\section*{A cross-coupled pair with constant tail current}

Two bitlines, nodes 1 and 2, are the drains of two NMOS transistors $M_1$ and $M_2$. The gate of $M_1$ is tied to node 2 and the gate of $M_2$ to node 1. Both sources meet at a node of voltage $V_S$, from which a current source draws $I_0$. The goal is the difference
\begin{equation}
v(t)=V_1(t)-V_2(t)
\end{equation}
as a closed function of time, starting from $v(0)=v_0>0$. At each pause, write down your prediction before reading on.

\subsection*{Premises}

\begin{enumerate}
\item Each bitline has a constant capacitance $C$ to ground. No other current reaches it, and the two bitlines are not coupled to each other.
\item The transistors are identical, with constant threshold $V_T>0$ and constant $\beta$. In saturation each carries
\begin{equation}
I_k=\frac{\beta}{2}u_k^2,\qquad u_k=V_{GS,k}-V_T\ge 0,
\label{eq:square}
\end{equation}
and for $u_k<0$ it carries no current.
\item The source node stores no charge, and the tail current has its full value from $t=0$. Hence
\begin{equation}
I_1+I_2=I_0 .
\label{eq:tail}
\end{equation}
\item Both transistors conduct at $t=0$ and are saturated during the interval studied.
\end{enumerate}

\subsection*{Step 1: the sign of the feedback}

\textbf{Predict:} node 1 starts higher. Which transistor carries more current, and does $v$ grow or shrink?

The gate of $M_2$ is node 1, so $u_2=V_1-V_S-V_T$. Likewise $u_1=V_2-V_S-V_T$. Subtraction removes the unknown source voltage:
\begin{equation}
u_2-u_1=v .
\label{eq:diff}
\end{equation}
For $v>0$, $M_2$ therefore carries the larger current, and it discharges the lower node. Each drain current discharges its own bitline,
\begin{equation}
C\frac{dV_1}{dt}=-I_1,\qquad C\frac{dV_2}{dt}=-I_2 ,
\label{eq:nodes}
\end{equation}
and the difference of these equations is
\begin{equation}
C\frac{dv}{dt}=I_2-I_1 .
\label{eq:kcl}
\end{equation}
The right side is positive, so $v$ grows.

\subsection*{Step 2: eliminate the overdrives}

Insert the square law \eqref{eq:square} and factor the difference of squares:
\begin{equation}
I_2-I_1=\frac{\beta}{2}(u_2-u_1)(u_2+u_1)=\frac{\beta}{2}\,v\,s,
\qquad s=u_1+u_2 .
\label{eq:factor}
\end{equation}

\textbf{Predict:} which premise, not yet used, fixes $s$ in terms of $v$?

It is the tail condition. Equations \eqref{eq:square} and \eqref{eq:tail} give $u_1^2+u_2^2=2I_0/\beta$. The identity $(u_1+u_2)^2+(u_2-u_1)^2=2(u_1^2+u_2^2)$ then yields
\begin{equation}
s^2+v^2=\frac{4I_0}{\beta}=a^2,\qquad a=2\sqrt{\frac{I_0}{\beta}} .
\label{eq:circle}
\end{equation}
Neither overdrive is negative, so $s$ is the positive root, and \eqref{eq:kcl} becomes an equation for $v$ alone:
\begin{equation}
C\frac{dv}{dt}=\frac{\beta}{2}\,v\sqrt{a^2-v^2} .
\label{eq:ode}
\end{equation}

\subsection*{Step 3: find where the equation ends}

\textbf{Predict:} does \eqref{eq:ode} apply all the way to $v=a$, where its right side vanishes?

Solve \eqref{eq:diff} and the definition of $s$ for the weaker overdrive:
\begin{equation}
u_1=\frac{s-v}{2}=\frac{\sqrt{a^2-v^2}-v}{2}.
\end{equation}
This reaches zero when $a^2-v^2=v^2$, that is, at
\begin{equation}
v_c=\frac{a}{\sqrt2}=\sqrt{\frac{2I_0}{\beta}} .
\label{eq:vc}
\end{equation}
There $M_1$ cuts off, before $v$ can reach $a$.

Saturation sets a second limit. For $M_2$ it requires $V_2-V_S\ge V_1-V_S-V_T$, which is $v\le V_T$. For $M_1$ it requires $v\ge -V_T$, which holds for positive $v$. The solution thus extends to cutoff if
\begin{equation}
0<v_0<v_c\le V_T .
\label{eq:range}
\end{equation}
If instead $v_0<V_T<v_c$, it ends at $v=V_T$.

\subsection*{Step 4: integrate}

On this range $v$ and $\sqrt{a^2-v^2}$ are positive, so the variables can be separated:
\begin{equation}
\frac{dv}{v\sqrt{a^2-v^2}}=\frac{\beta}{2C}\,dt .
\label{eq:sep}
\end{equation}

\textbf{Predict:} which function of $a/v$ has the left side as its differential, up to a constant factor?

Since $d(\operatorname{arcosh}x)/dx=1/\sqrt{x^2-1}$ for $x>1$, the chain rule with $x=a/v$ gives
\begin{equation}
\frac{d}{dv}\operatorname{arcosh}\frac{a}{v}
=-\frac{a}{v^2}\,\frac{v}{\sqrt{a^2-v^2}}
=-\frac{a}{v\sqrt{a^2-v^2}} .
\end{equation}
Multiply \eqref{eq:sep} by $-a$ and integrate from $0$ to $t$:
\begin{equation}
\operatorname{arcosh}\frac{a}{v(t)}=\operatorname{arcosh}\frac{a}{v_0}-\frac{\beta a}{2C}\,t .
\end{equation}
The definition of $a$ gives $\beta a/2=\sqrt{\beta I_0}$. Define
\begin{equation}
\tau=\frac{C}{\sqrt{\beta I_0}},\qquad
t_s=\tau\operatorname{arcosh}\frac{a}{v_0}.
\label{eq:tau}
\end{equation}
Taking the hyperbolic cosine of both sides and inverting yields the result:
\begin{equation}
\boxed{\,v(t)=a\,\operatorname{sech}\frac{t_s-t}{\tau}
=2\sqrt{\frac{I_0}{\beta}}\;\operatorname{sech}\!\left[\frac{(t_s-t)\sqrt{\beta I_0}}{C}\right]\,}
\label{eq:result}
\end{equation}
The initial difference enters through $t_s$ alone: changing $v_0$ shifts the same curve in time.

\subsection*{Step 5: the time to cutoff}

\textbf{Predict:} is cutoff reached before or after $t_s$?

Setting $v=a/\sqrt2$ in \eqref{eq:result} gives $\cosh[(t_s-t_c)/\tau]=\sqrt2$. The branch followed from $t=0$ has $t<t_s$, and $\operatorname{arcosh}\sqrt2=\ln(1+\sqrt2)$. Therefore
\begin{equation}
t_c=t_s-\tau\ln(1+\sqrt2)
=\tau\ln\frac{a+\sqrt{a^2-v_0^2}}{(1+\sqrt2)\,v_0} .
\label{eq:tc}
\end{equation}
Cutoff comes first, so $t_s$ is a parameter of the curve and not a time at which the latch reaches $a$.

Compare the equation linearised about $v=0$, $dv/dt=v/\tau$. Its solution $v_0e^{t/\tau}$ reaches $v_c$ at
\begin{equation}
t_{\mathrm{lin}}=\tau\ln\frac{v_c}{v_0}.
\end{equation}
Because $\sqrt{a^2-v^2}<a$ for every $v>0$ on the range, the slope in \eqref{eq:ode} is smaller than the linearised slope at the same $v$. Hence $t_c>t_{\mathrm{lin}}$.

\subsection*{Step 6: check the room left for the tail source}

Let $V_m$ be the mean bitline voltage at $t=0$. Adding the equations in \eqref{eq:nodes} shows that the mean falls at the rate $I_0/(2C)$. Adding the two overdrives gives $s=V_1+V_2-2V_S-2V_T$, so
\begin{equation}
V_S(t)=V_m-\frac{I_0t}{2C}-V_T-\frac{s(t)}{2},\qquad
s(t)=a\tanh\frac{t_s-t}{\tau}.
\label{eq:vs}
\end{equation}

\textbf{Predict:} the mean falls, but $s$ also falls and pushes $V_S$ upward. Which effect wins?

Differentiate \eqref{eq:vs} and use $a/\tau=2I_0/C$:
\begin{equation}
\frac{dV_S}{dt}=\frac{I_0}{C}\left[\operatorname{sech}^2\frac{t_s-t}{\tau}-\frac12\right]
=\frac{I_0}{C}\left[\frac{v^2}{a^2}-\frac12\right].
\end{equation}
Before cutoff $v^2<a^2/2$, so $V_S$ falls, and its lowest value on the interval is the one at $t_c$. If the tail source needs a voltage $V_{\min}$ to hold its current, the test $V_S(t_c)\ge V_{\min}$ covers the whole interval.

\subsection*{Numerical illustration}

Take a model latch with $I_0=$ 20~$\mu$A and $C=$ 50~fF on each bitline. The starting difference is $v_0=$ 50~mV and the starting mean is $V_m=$ 0.8~V. The assumed transistor parameters are $\beta=$ 1~mA/V$^2$ and $V_T=$ 0.3~V, and the tail source has an assumed minimum voltage $V_{\min}=$ 0.1~V.

\textbf{Predict:} before computing a time, which voltages must be compared?

Equations \eqref{eq:circle} and \eqref{eq:vc} give $a=$ 283~mV and $v_c=$ 200~mV. Thus $v_0<v_c<V_T$, condition \eqref{eq:range} is met, and the solution runs to cutoff.

From \eqref{eq:tau}, $\tau=$ 354~ps and $t_s=$ 855~ps. Equation \eqref{eq:tc} then gives
\begin{equation}
t_c=\text{543~ps}.
\end{equation}
The linearised equation would give $t_{\mathrm{lin}}=$ 490~ps, which is earlier, as Step 5 requires.

Step 5 is illustrated by plotting the full solution $v(t)$ up to cutoff together with the linearised one, for $I_0=$ 20~$\mu$A, $C=$ 50~fF, $\beta=$ 1~mA/V$^2$ and $v_0=$ 50~mV. The two curves start together, then the linearised one pulls ahead and crosses $v_c$ first.

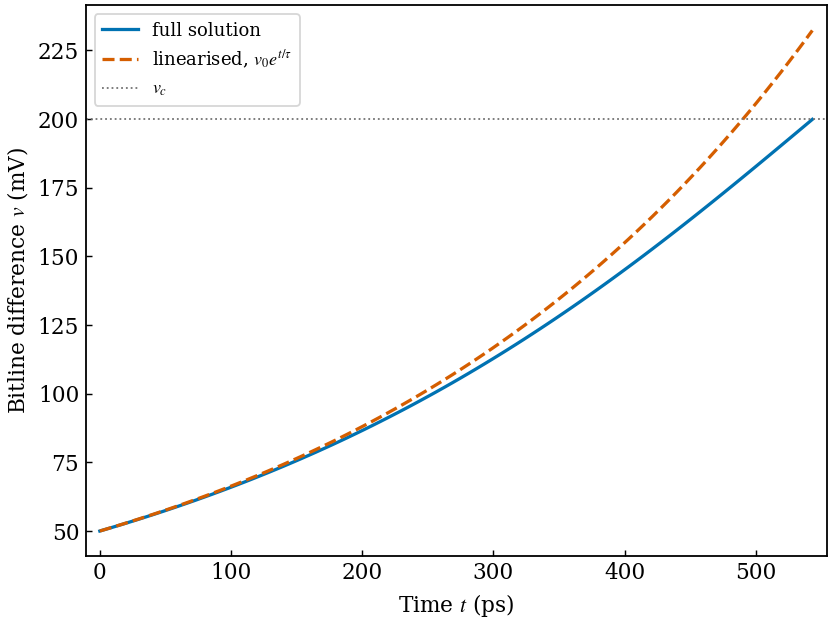

The source voltage starts at 0.361~V and falls to 0.291~V at cutoff. This is above $V_{\min}$, so the constant-current premise holds throughout. In this model the latch amplifies its starting difference from 50~mV to 200~mV in 543~ps, at which point $M_2$ carries the whole tail current.